# Step field along the hard axis of a spin-valve sensor layer: where is the switching threshold, and can I recover the anisotropy?

**Question.** My sensor layer is a NiFe/CoFe bilayer that I treat as one rigid macrospin with unit vector $\mathbf m$. The easy axis is $x$, the in-plane hard axis is $y$, and $z$ is the film normal. A pulse line applies a sudden field along $+y$, which then stays on. The layer starts at rest along $+x$.

A colleague ran an undamped single-domain calculation of this, added reading noise and kept the parameters to herself. The values are made up for the exercise and rounded as data would be. The reference layer points along $+y$, and the signal is normalised so that it equals $m_y$. For each step field I have the highest value of $m_y$:

| nominal $\mu_0H$ (mT) | peak $m_y$ |
|---|---|
| 0.20 | 0.24 |
| 0.35 | 0.45 |
| 0.50 | 0.62 |
| 0.65 | 0.82 |

In all four runs $m_x$ stayed positive. At 0.50 mT the signal repeats with a period of 0.95 ns.

The standard uncertainties are 0.01 for each peak and 0.01 ns for the period, rounding included. The conversion from line current to field has a relative standard uncertainty of 2 %, as one factor common to all fields. All these errors are independent.

A static field has to reach $H_k$ to pull $\mathbf m$ onto the hard axis. Is that also the threshold for a step? What are $H_k$ and the out-of-plane demagnetising field, and how well do the data fix them? Would a nominal 0.83 mT step from the same line carry $\mathbf m$ past the hard axis?

---

**Answer.** The threshold for a step is $H_k/2$, whatever the demagnetising field. The peaks give $H_k$ by themselves; the period then gives the demagnetising field.

## Equations of motion

I write all fields as inductions: $B=\mu_0H$, $B_k=\mu_0H_k$, and $B_d=\mu_0M_{\rm eff}\ge 0$ for the out-of-plane demagnetising field, net of any perpendicular anisotropy. The energy per unit magnetic moment is

$$e=-\tfrac12B_k m_x^2+\tfrac12B_d m_z^2-Bm_y .$$

With $\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff}$, $\gamma>0$ and $\mathbf B_{\rm eff}=-\partial e/\partial\mathbf m=(B_km_x,\;B,\;-B_dm_z)$, the components are

$$\dot m_x=\gamma m_z(B_dm_y+B),\qquad \dot m_y=-\gamma Q\,m_xm_z,\qquad \dot m_z=-\gamma m_x(B-B_km_y),$$

where $Q=B_k+B_d$. The last two rates share the factor $m_x$. Define a new clock by $d\tau=m_x\,dt$. In this clock $m_y$ and $m_z$ obey linear equations, and the start $m_y=m_z=0$ selects

$$m_y=h(1-\cos\theta),\qquad m_z=-h\sqrt{\varepsilon}\,\sin\theta,\qquad \theta=\Omega\tau,$$

$$h=\frac{B}{B_k},\qquad \varepsilon=\frac{B_k}{Q},\qquad \Omega=\gamma\sqrt{B_kQ}.$$

The static balance is $m_y=h$ for $h<1$, which is why a static field must reach $H_k$. The step overshoots this balance.

## Why the threshold is half of $H_k$

The length of $\mathbf m$ is 1, so

$$m_x^2=D(\theta)=1-G(\theta)\,h^2,\qquad G=(1-\cos\theta)^2+\varepsilon\sin^2\theta .$$

With $c=\cos\theta$,

$$\frac{dG}{dc}=-2\,[1-c(1-\varepsilon)]<0\qquad(0<\varepsilon\le1,\ -1\le c\le1).$$

Hence $G$ is largest at $c=-1$, where it equals 4. The term with $\varepsilon$ vanishes there, and the demagnetising field drops out:

$$\min_\theta D=1-4h^2 .$$

- **For $h<1/2$**, $D$ stays positive. The magnetisation keeps $m_x>0$ and returns to $+x$. Its highest $m_y$ is twice the static value $h$.
- **For $h=1/2$**, $D$ has a double zero at $\theta=\pi$. The time $\int d\theta/(\Omega\sqrt D)$ diverges, so $\mathbf m$ approaches the hard axis without reaching it in finite time.
- **For $h>1/2$**, $D$ falls to zero at some $\theta_*<\pi$. There $m_z<0$ and $m_y>0$, so $\dot m_x<0$ and $m_x$ changes sign. The clock $\tau$ then runs backwards, and $m_y$ and $m_z$ retrace their values down to zero with $m_x<0$. The magnetisation arrives at $-x$.

So the condition for passing the hard axis is

$$\boxed{H>\tfrac12H_k}$$

If the field stays on, the undamped motion continues and later comes back. If it is cut at the instant of arrival at $-x$, the torque there is zero and the layer stays reversed.

## $H_k$ from the peaks

All four runs kept $m_x>0$, so their peaks obey $p_i=2B_i/B_k=sB_i$ with $s=2/B_k$. Least squares through the origin, with equal uncertainties $\sigma_p$, gives

$$s=\frac{\sum B_ip_i}{\sum B_i^2},\qquad \sigma_s=\frac{\sigma_p}{\sqrt{\sum B_i^2}} .$$

The data yield $s=$ 1.26 per mT, and therefore

- $B_k=$ 1.59 mT,
- threshold $B_c=B_k/2=$ 0.796 mT.

The sum of squared residuals, in units of $\sigma_p^2$, is 3.10. For Gaussian errors and three degrees of freedom its mean is 3 and its standard deviation is $\sqrt6$, so the readings agree with a straight line through the origin.

The component $m_y$ is plotted against the field, both as the peak after a step and as the static balance, with $B_k$ fixed at the fitted 1.59 mT and $\varepsilon=0$. The step curve follows the four readings and reaches 1 at $B_k/2$, while the static curve gets there only at $B_k$.

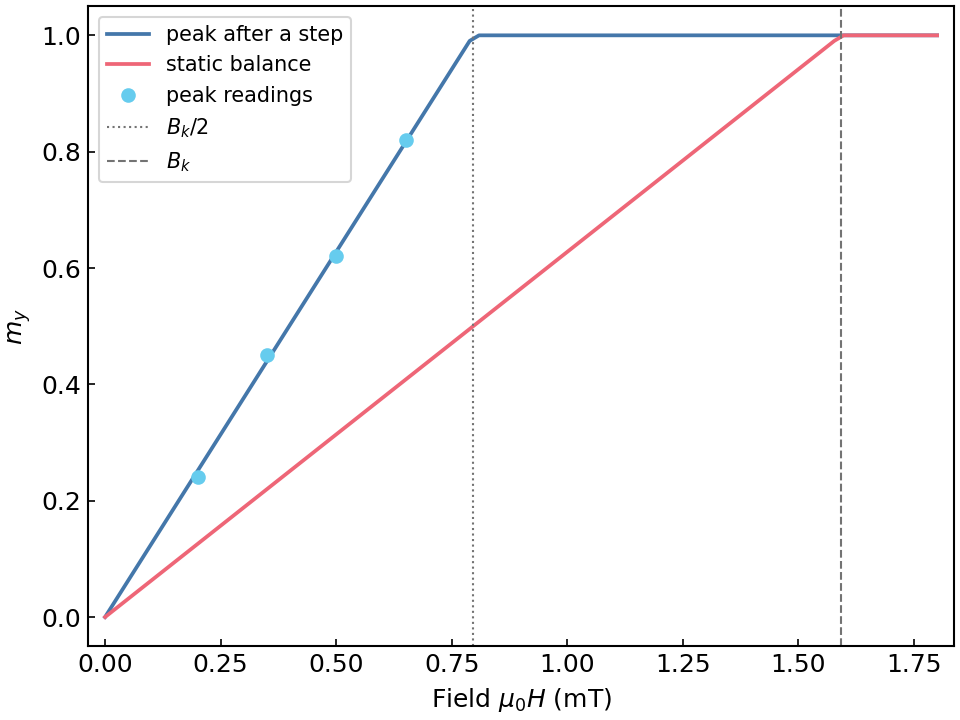

Two errors enter $B_k$. Reading noise gives the relative standard uncertainty $\nu=\sigma_s/s=$ 0.87 %. A common factor $1+\kappa$ on the true fields multiplies $B_k$ by the same factor. With $\sigma_\kappa$ for the standard uncertainty of $\kappa$, to first order

$$\frac{\sigma(B_k)}{B_k}=\sqrt{\nu^2+\sigma_\kappa^2},$$

which is 2.2 %.

## The demagnetising field from the period

Below threshold one period is one turn of $\theta$. Since $dt=d\theta/(\Omega m_x)$,

$$T=\frac{2\pi}{\Omega}S(h,\varepsilon),\qquad S=\frac1{2\pi}\int_0^{2\pi}\frac{d\theta}{\sqrt{D(\theta)}} .$$

Solving for $Q$,

$$Q=\frac1{B_k}\left(\frac{2\pi S}{\gamma T}\right)^2 .$$

I take $\gamma=g\mu_B/\hbar$ with an assumed $g=$ 2. The right side contains $Q$ through $\varepsilon$, so iterate:

1. The period was read at $h=$ 0.314. Setting $\varepsilon=0$ gives $S=$ 1.096 and $Q=$ 1.067 T.
2. Inserting $\varepsilon=B_k/Q=$ 0.0015 gives $Q=$ 1.067 T. A further pass changes $Q$ by less than one part in a million.

Subtracting $B_k$ leaves $B_d=$ 1.07 T.

The factor $S$ matters. The small-oscillation formula, $S=1$, would give $Q=$ 0.888 T. That shift is more than three times the standard uncertainty of $B_d$ derived next.

## How the errors carry through

Let $\alpha=\partial\ln S/\partial\ln h$. Differentiating under the integral,

$$\alpha=\frac{1}{2\pi S}\int_0^{2\pi}\frac{G\,h^2}{D^{3/2}}\,d\theta ,$$

which is 0.232 here. The corresponding derivative with respect to $\ln\varepsilon$ is

$$E=\frac1{2\pi S}\int_0^{2\pi}\frac{h^2\varepsilon\sin^2\theta}{2D^{3/2}}\,d\theta,$$

which is 4.2 × 10⁻⁵. I drop $E$ from the error coefficients. Then the logarithm of the formula for $Q$ gives

$$\frac{dQ}{Q}=-2\frac{dT}{T}-(1+2\alpha)\frac{dB_k}{B_k}+2\alpha\frac{dB}{B} .$$

The two kinds of field error act differently:

- **Peak noise** changes $B_k$ but not $B$. Its coefficient is $-(1+2\alpha)$.
- **The common field factor** changes $B$ and $B_k$ together. Their ratio $h$ is untouched, the terms in $\alpha$ cancel, and the coefficient is $-1$.

Now use $dB_d=dQ-dB_k$ and divide by $Q$. Write $\delta_T$, $\delta_\nu$ and $\kappa$ for the relative errors from the period, the peak noise and the field factor:

$$\frac{dB_d}{Q}=-2\delta_T-(1+2\alpha+\varepsilon)\,\delta_\nu-(1+\varepsilon)\,\kappa .$$

| source | relative standard uncertainty (%) | contribution to $\sigma(B_d)/Q$ (%) |
|---|---|---|
| period | 1.1 | 2.1 |
| peak noise | 0.87 | 1.3 |
| field factor | 2 | 2.0 |

The contributions are independent and add in quadrature. The results are

- $\mu_0H_k=$ 1.59 ± 0.035 mT,
- $\mu_0M_{\rm eff}=$ 1.07 ± 0.034 T.

They are not independent of each other. Multiplying the two error expressions and averaging gives the correlation coefficient

$$\rho=-\frac{(1+2\alpha+\varepsilon)\nu^2+(1+\varepsilon)\sigma_\kappa^2}{\sqrt{\nu^2+\sigma_\kappa^2}\;\sigma(B_d)/Q},$$

which is −0.74. An overestimate of $H_k$ thus tends to go with an underestimate of the demagnetising field. These uncertainties are conditional on the assumed $g$: a relative change $\delta$ in $g$ would change $Q$ by $-2\delta$ to first order, with $E$ dropped as above.

The choice of field for the period reading also matters. At 0.65 mT, $\alpha$ would be 0.670, and the peak-noise coefficient $1+2\alpha$ would rise from 1.46 to 2.34.

## Will the 0.83 mT step do it?

The condition $h>1/2$ reads $sB>1$. Both $s$ and the new $B$ rest on the same line conversion: a factor $1+\kappa$ divides $s$ and multiplies $B$. The product, and hence the decision, doesn't depend on $\kappa$.

With nominal values, $sB=$ 1.042, and its uncertainty is $B\sigma_s=$ 0.0091. The step lies above threshold by 4.6 standard uncertainties. So yes, within this undamped single-domain model the data support a crossing.

Treating the field factor as an independent error of the new pulse would give

$$\frac{sB-1}{\sqrt{(B\sigma_s)^2+(sB\,\sigma_\kappa)^2}},$$

or 1.9 standard uncertainties, and would understate the evidence. The threshold as a setting of this pulse line is known to 0.87 %, while the threshold as a field in mT is known to 2.2 %.